# Which edges does the single-domain limit assume?

**The claim under inspection.** I take a ferroelectric capacitor with an internal metal electrode, joined in series with a linear gate dielectric. The ferroelectric is a strip of lateral length $L$, with $-L/2<x<L/2$. Its polarization $P$ points across the film and varies along $x$ alone. The energy density is

$$aP^2+bP^4+\frac{k}{2}\left(\frac{dP}{dx}\right)^2,\qquad a<0,\quad b>0,\quad k>0 .$$

With free lateral edges, the uniform state $P=0$ at fixed total charge resists domain formation for

$$L<L_0=\pi\sqrt{\frac{k}{2|a|}} .$$

The assumption I want to test is "free lateral edges".

## Where the assumption enters

I identify the charge per area on the internal electrode with $P$. The electrode is an equipotential, so charge can move sideways in it, and the energy of the series dielectric depends on the total charge alone. Fixing that charge at zero therefore leaves the dielectric energy unchanged and imposes

$$\int_{-L/2}^{L/2}P\,dx=0 .$$

This excludes a uniform shift of $P$, but permits a pattern with one half up and the other half down.

Since $b>0$, the quartic term cannot lower the energy. The state $P=0$ is thus stable against patterns of any amplitude if the quadratic part of the energy is positive for every nonzero pattern of zero mean. If the quadratic part is negative for some pattern, a small amplitude of that pattern lowers the energy. So I need the minimum of the gradient energy divided by $\int P^2dx$, and I compare it with $|a|$.

Varying the gradient energy and integrating by parts gives

$$\delta\int\frac{k}{2}P'^2dx=-\int kP''\,\delta P\,dx+\big[kP'\,\delta P\big]_{-L/2}^{L/2}.$$

The bracket is where the edges enter. If they carry no energy of their own, it must vanish for arbitrary $\delta P$ there, so $P'=0$ at both ends. The lowest pattern of zero mean is then $\sin(\pi x/L)$, with the ratio $k\pi^2/(2L^2)$. Setting this equal to $|a|$ gives $L_0$.

## Dropping it: edges with a cost

I now let each edge cost energy when it is polarized, by adding

$$\frac{k}{2\lambda}\left[P(L/2)^2+P(-L/2)^2\right],\qquad \lambda>0 .$$

The bracket from the integration by parts now combines with this term, and the edge conditions become

$$P'(\pm L/2)=\mp\frac{P(\pm L/2)}{\lambda}.$$

Thus $\lambda$ is an extrapolation length: the tangent to $P$ at an edge reaches zero a distance $\lambda$ outside it. Free edges are the limit $\lambda\to\infty$.

**First correction.** To first order in $1/\lambda$, I may evaluate the added energy with the free-edge pattern $\sin(\pi x/L)$. Its square is 1 at each edge, so the edge energy is $k/\lambda$. Its squared integral is $L/2$. The stability threshold becomes

$$\frac{k\pi^2}{2L^2}+\frac{2k}{\lambda L}=|a| .$$

I put $L=L_0+\delta L$ and keep first-order terms:

$$-\frac{k\pi^2}{L_0^3}\,\delta L+\frac{2k}{\lambda L_0}=0
\quad\Rightarrow\quad
\boxed{\;\delta L=\frac{2L_0^2}{\pi^2\lambda}=\frac{k}{|a|\lambda}\;}$$

The correction is positive. Edges that resist polarization also resist the domain pattern, which has its largest amplitude there. Every length permitted by the free-edge formula remains permitted, but $L<L_0$ is no longer a necessary condition.

The first-order step does not use the sign of $\lambda$. For edges that favour polarization, with $\lambda<0$ and $|\lambda|$ large, the same formula shortens the limit.

## Checking against the full edge problem

For $\lambda>0$ I can avoid the expansion. I write the minimum ratio as $kq^2/2$. The energy is symmetric in $x$, so odd and even patterns separate.

An odd pattern has zero mean by symmetry. Its stationary form is $\sin qx$, and the edge condition gives

$$q\cos\frac{qL}{2}+\frac{1}{\lambda}\sin\frac{qL}{2}=0
\quad\Rightarrow\quad
\frac{qL}{2}=\pi-\arctan(q\lambda)$$

for the lowest positive root. This has $q<2\pi/L$. An even pattern of zero mean has $q\ge2\pi/L$ with free edges, because its cosine series starts at $\cos(2\pi x/L)$. The positive edge energy cannot lower that value. The odd pattern therefore sets the threshold.

Rewritten as $qL/2+\arctan(q\lambda)=\pi$, the root condition shows that $q$ falls as $L$ grows. Instability thus begins when $q$ has fallen to $q_0=\sqrt{2|a|/k}$, at

$$L_c=\frac{2}{q_0}\left[\pi-\arctan(q_0\lambda)\right].$$

For large $q_0\lambda$ this expands to

$$L_c=\frac{\pi}{q_0}+\frac{2}{q_0^2\lambda}-\frac{2}{3q_0^4\lambda^3}+\dots$$

The first term is $L_0$, and the second is the boxed correction because $2/q_0^2=k/|a|$.

## How large is it slightly below the Curie temperature?

I use a model ferroelectric oxide capacitor with a continuous transition. Its coefficient is $a=-\alpha\,\Delta T$, where $\Delta T=T_C-T$ is the distance below the Curie temperature $T_C$. My assumed parameters, held constant with temperature, are:

- $\alpha$ = 4 × 10⁵ V m/(C K)
- $k$ = 10⁻¹⁰ V m³/C
- $\lambda$ = 20 nm

At $\Delta T$ = 5 K, the free-edge limit is 15.7 nm. The first correction adds 2.50 nm, or 15.9 percent. The sum is 18.2 nm, against 18.2 nm from the full edge condition.

I repeat the calculation on either side of this temperature:

| $\Delta T$ (K) | $L_0$ (nm) | $\delta L$ (nm) | $\delta L/L_0$ (percent) | $L_0+\delta L$ (nm) | $L_c$ (nm) |
|---|---|---|---|---|---|
| 20 | 7.85 | 0.625 | 7.96 | 8.48 | 8.48 |
| 5 | 15.7 | 2.50 | 15.9 | 18.2 | 18.2 |
| 1 | 35.1 | 12.5 | 35.6 | 47.6 | 46.5 |

The trend follows from the relative correction,

$$\frac{\delta L}{L_0}=\frac{2}{\pi q_0\lambda}
=\frac{2}{\pi\lambda}\sqrt{\frac{k}{2\alpha\,\Delta T}} .$$

It grows as $\Delta T^{-1/2}$ on approach to the Curie temperature. The length $1/q_0$ grows while $\lambda$ stays fixed, so the same physical edge acts less and less like a free one.

The first correction diverges relative to $L_0$, but the full result does not:

$$\frac{L_c}{L_0}=2-\frac{2}{\pi}\arctan(q_0\lambda)\;\longrightarrow\;2
\qquad(\Delta T\to0^+).$$

In this model, then, a finite edge cost raises the single-domain limit by a factor between 1 and 2. The factor approaches 2 at the Curie temperature, where the polarization pattern is pinned to zero at its edges on the scale of $1/q_0$.

How close to the Curie temperature does the first correction still follow the full edge condition? The plot shows $1+\delta L/L_0$ and $L_c/L_0$ against $\Delta T$, with $\alpha$ = 4 × 10⁵ V m/(C K), $k$ = 10⁻¹⁰ V m³/C and $\lambda$ = 20 nm held fixed. The two curves nearly coincide at the right and separate towards the Curie temperature, where the first correction crosses 2 at $\Delta T$ = 0.127 K while the full result stays below it.

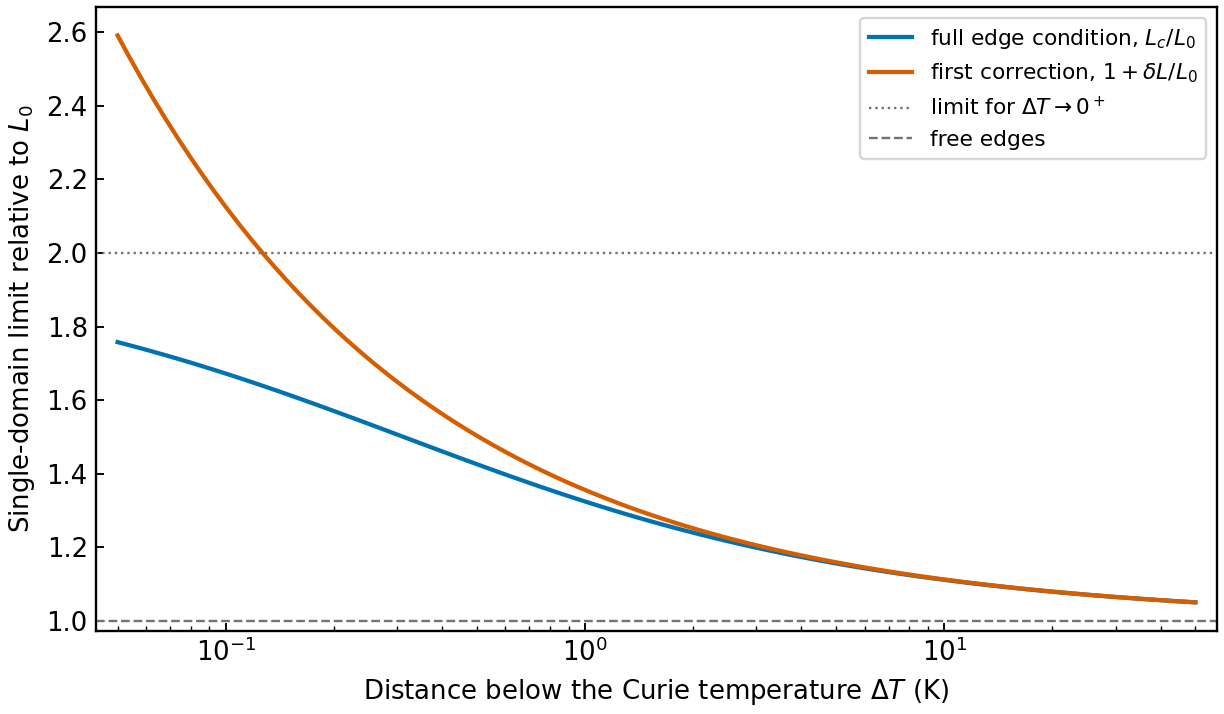

